# Edge-to-centre density ratio of a slab plasma, from free fall to constant-frequency collisions

## Premises and conventions

I take a steady plasma slab between sheath edges at $x=\pm l/2$, so $l$ is the distance between the sheath edges. The density $n$ is even in $x$ and the ion drift velocity $u$ is odd, hence $u(0)=0$. I write $n_0=n(0)$ and $n_s=n(l/2)$. The electron temperature $T_e$ is in energy units, $e>0$ is the elementary charge and $M$ is the ion mass.

My premises are:

1. The plasma is quasineutral, with singly charged positive ions: $n_i=n_e=n$.
2. Electrons are isothermal, and their inertia and friction are omitted from their force balance.
3. Ions are cold: their pressure is set to zero.
4. Electron impact creates ions at rest at the rate $\nu_{iz}n$ per volume, with $\nu_{iz}$ uniform. There is no volume recombination.
5. Neutrals are at rest and exert the friction force $-M\nu_m n u$ per volume on the ions, with $\nu_m$ independent of $u$ and $x$.
6. The sheath edge is the place where the ion speed reaches the Bohm speed $u_B=\sqrt{T_e/M}$.

I look for $n_s/n_0$ and for the ionization frequency that sustains the slab. The parameter that will carry the collisions is

$$K=1+\frac{\nu_m}{\nu_{iz}},\qquad K\ge 1 .$$

## From the balances to one equation for the velocity

Ion conservation reads

$$\frac{d(nu)}{dx}=\nu_{iz}n. \tag{1}$$

Ions born at rest add particles but no momentum, so the ion momentum balance is

$$\frac{d(Mnu^2)}{dx}=enE-M\nu_m nu. \tag{2}$$

The electron force balance, $0=-enE-T_e\,dn/dx$, gives

$$enE=-T_e\frac{dn}{dx}. \tag{3}$$

I expand the left side of (2) and use (1):

$$\frac{d(Mnu^2)}{dx}=Mu\frac{d(nu)}{dx}+Mnu\frac{du}{dx}
=M\nu_{iz}nu+Mnu\frac{du}{dx}.$$

With (3), division by $Mn$ turns (2) into

$$u\frac{du}{dx}=-u_B^2\frac{1}{n}\frac{dn}{dx}-(\nu_m+\nu_{iz})u. \tag{4}$$

The new ions thus act as a drag of frequency $\nu_{iz}$, which adds to $\nu_m$. Their sum is $K\nu_{iz}$.

To eliminate the density gradient, I expand (1) and divide by $n$:

$$\frac{u}{n}\frac{dn}{dx}=\nu_{iz}-\frac{du}{dx}.$$

Multiplying (4) by $u$ and inserting this relation gives

$$u^2\frac{du}{dx}=-u_B^2\left(\nu_{iz}-\frac{du}{dx}\right)-K\nu_{iz}u^2 .$$

I collect the derivatives:

$$(u_B^2-u^2)\frac{du}{dx}=\nu_{iz}(u_B^2+Ku^2).$$

With $w=u/u_B$ this becomes

$$(1-w^2)\frac{dw}{dx}=\frac{\nu_{iz}}{u_B}(1+Kw^2). \tag{5}$$

At $w=0$ it gives $du/dx=\nu_{iz}$, in agreement with (1) at the centre. For $0\le w<1$ the slope $dw/dx$ is positive, so $w$ can serve as the coordinate in place of $x$. As $w\to1$ the slope grows without bound, because the right side of (5) tends to the positive value $(1+K)\nu_{iz}/u_B$ while the factor $1-w^2$ vanishes. The smooth quasineutral solution therefore ends at the Bohm speed, where premise 6 puts the sheath edge.

## The width condition

I separate (5) and integrate from the centre:

$$\frac{\nu_{iz}x}{u_B}=\int_0^w\frac{1-s^2}{1+Ks^2}\,ds .$$

The integrand splits as

$$\frac{1-s^2}{1+Ks^2}=-\frac1K+\left(1+\frac1K\right)\frac{1}{1+Ks^2},$$

which I confirm by putting the right side over the common denominator: its numerator is $-(1+Ks^2)/K+1+1/K=1-s^2$. Since $\int_0^w ds/(1+Ks^2)=\arctan(\sqrt K\,w)/\sqrt K$,

$$\frac{\nu_{iz}x}{u_B}=\left(1+\frac1K\right)\frac{\arctan(\sqrt K\,w)}{\sqrt K}-\frac wK. \tag{6}$$

At the sheath edge $x=l/2$ and $w=1$, so

$$\boxed{\;\frac{\nu_{iz}l}{2u_B}=g(K)\equiv\left(1+\frac1K\right)\frac{\arctan\sqrt K}{\sqrt K}-\frac1K\;} \tag{7}$$

## The density profile and the edge ratio

I return to (4), divide it by $u_B^2$ and solve for the density gradient:

$$\frac{d\ln n}{dx}=-w\frac{dw}{dx}-K\frac{\nu_{iz}}{u_B}w .$$

Dividing by $dw/dx$ from (5) gives, for $0\le w<1$,

$$\frac{d\ln n}{dw}=-w-Kw\,\frac{1-w^2}{1+Kw^2}
=-\frac{(1+K)w}{1+Kw^2}.$$

In the last step the terms $Kw^2$ cancel in the numerator. Integration from the centre yields

$$\frac{n}{n_0}=(1+Kw^2)^{-(1+1/K)/2}. \tag{8}$$

This expression is continuous up to $w=1$, where it gives the edge ratio

$$\boxed{\;h\equiv\frac{n_s}{n_0}=(1+K)^{-(1+1/K)/2}\;} \tag{9}$$

Equations (6) and (8) together give the profile $n(x)$ with $w$ as parameter.

## Fixing K from the collision frequency

When $\nu_m$, $l$ and $u_B$ are specified, $\nu_{iz}$ is an eigenvalue of the problem. I define the dimensionless collisionality

$$b=\frac{\nu_m l}{2u_B}.$$

Because $\nu_m=(K-1)\nu_{iz}$, condition (7) becomes

$$(K-1)\,g(K)=b. \tag{10}$$

I need to know that this fixes $K$. Writing $g$ as its integral, I have

$$(K-1)g(K)=\int_0^1\frac{(K-1)(1-w^2)}{1+Kw^2}\,dw,$$

and

$$\frac{\partial}{\partial K}\frac{K-1}{1+Kw^2}=\frac{1+w^2}{(1+Kw^2)^2}>0 .$$

The left side of (10) therefore rises strictly with $K$. It is zero at $K=1$, and it grows without bound because $\sqrt K\,g(K)\to\pi/2$ as $K\to\infty$. Each $b\ge0$ thus has one root $K\ge1$.

The edge ratio falls as $K$ rises. Indeed $-\ln h=\int_0^1(1+K)w/(1+Kw^2)\,dw$, and

$$\frac{\partial}{\partial K}\frac{(1+K)w}{1+Kw^2}=\frac{w(1-w^2)}{(1+Kw^2)^2}>0\qquad(0<w<1).$$

At fixed $l$ and $u_B$, a larger collision frequency hence means a smaller $n_s/n_0$.

## The two ends of the range

**Free fall, $\nu_m=0$.** Here $K=1$, and (9) and (7) give

$$\frac{n_s}{n_0}=\frac12,\qquad \nu_{iz}=\frac{(\pi-2)u_B}{l}.$$

The ratio also follows directly from momentum conservation. With $\nu_m=0$, equations (2) and (3) give $d(Mnu^2+nT_e)/dx=0$, so $n(1+w^2)=n_0$. At $w=1$ this is $n_s=n_0/2$.

**Strong collisions, $b\to\infty$.** Now $K\to\infty$. From (9),

$$\ln(h\sqrt K)=-\frac12\ln\left(1+\frac1K\right)-\frac12\,\frac{\ln(1+K)}{K}\to0,$$

so $h\sqrt K\to1$. With $\sqrt K\,g\to\pi/2$, equation (10) gives $b/\sqrt K\to\pi/2$. To leading order,

$$\frac{n_s}{n_0}\simeq\frac{\pi}{2b}=\frac{\pi u_B}{\nu_m l},\qquad
\nu_{iz}=\frac{\nu_m}{K-1}\simeq\frac{\pi^2u_B^2}{\nu_m l^2}. \tag{11}$$

The second relation is the diffusion eigenvalue $\nu_{iz}=D_a(\pi/l)^2$ with $D_a=u_B^2/\nu_m=T_e/(M\nu_m)$.

The edge ratio $n_s/n_0$ from (9), with $K$ from (10), is plotted against the collisionality $b$, on which alone it depends, together with its two limiting forms. The full curve leaves the free-fall value 1/2 gradually and approaches the strong-collision form $\pi/(2b)$ from below. Around the crossing of the two limits it lies clearly below both.

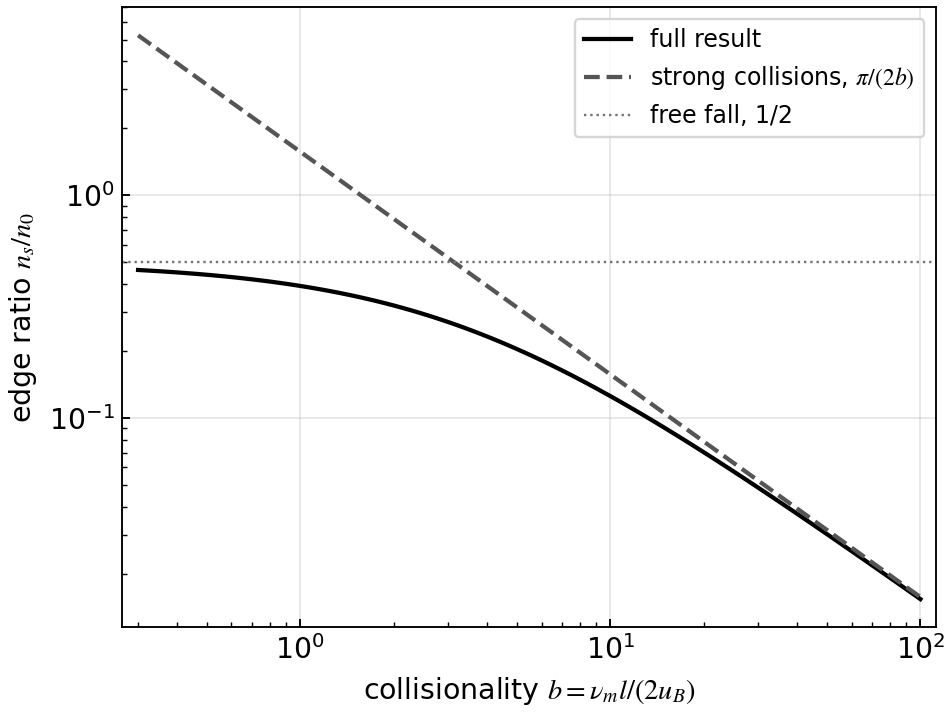

## Particle balance as a check

Integrating (1) over half the slab gives $n_su_B=\nu_{iz}\int_0^{l/2}n\,dx$. With the mean density $\bar n=(2/l)\int_0^{l/2}n\,dx$ and (7), this becomes

$$\frac{\bar n}{n_0}=\frac{2u_B}{\nu_{iz}l}\,\frac{n_s}{n_0}=\frac{h(K)}{g(K)}. \tag{12}$$

For $K\to\infty$ the right side tends to $2/\pi$, which is the mean of $\cos(\pi x/l)$ over the slab, the profile of the diffusion mode.

## Numerical illustration: argon plasma with a fixed ion collision frequency

I choose a slab of width $l=$ 10 cm and the ion mass $M=$ 39.95 amu. The model parameters are an assumed electron temperature of 3 eV and an assumed constant ion collision frequency $\nu_m=$ 2 × 10⁵ s⁻¹. The results below belong to this model.

1. The Bohm speed is $u_B=\sqrt{T_e/M}=$ 2690 m/s.
2. The collisionality is $b=\nu_ml/(2u_B)=$ 3.72.
3. The root of (10) is $K=$ 12.9.
4. The ionization frequency that sustains the slab is $\nu_{iz}=\nu_m/(K-1)=$ 1.68 × 10⁴ s⁻¹.
5. The edge ratio from (9) is $n_s/n_0=$ 0.242.
6. The mean density from (12) is $\bar n/n_0=$ 0.776.

Equations (6) and (8) give the profile at this $K$:

| $u/u_B$ | $2x/l$ | $n/n_0$ |
|---|---|---|
| 0 | 0 | 1 |
| 1/4 | 0.641 | 0.727 |
| 1/2 | 0.897 | 0.460 |
| 3/4 | 0.981 | 0.321 |
| 1 | 1 | 0.242 |

Integrating (3) from centre to edge gives the potential energy drop $e(\Phi_0-\Phi_s)=T_e\ln(n_0/n_s)=$ 4.25 eV for an ion that crosses the whole half-width.

The free-fall value 1/2 and the leading strong-collision form in (11), which gives 0.423, both lie above the ratio from (9). For this slab I therefore keep the full expression:

$$\frac{n_s}{n_0}=(1+K)^{-(1+1/K)/2}$$

with the value 0.242.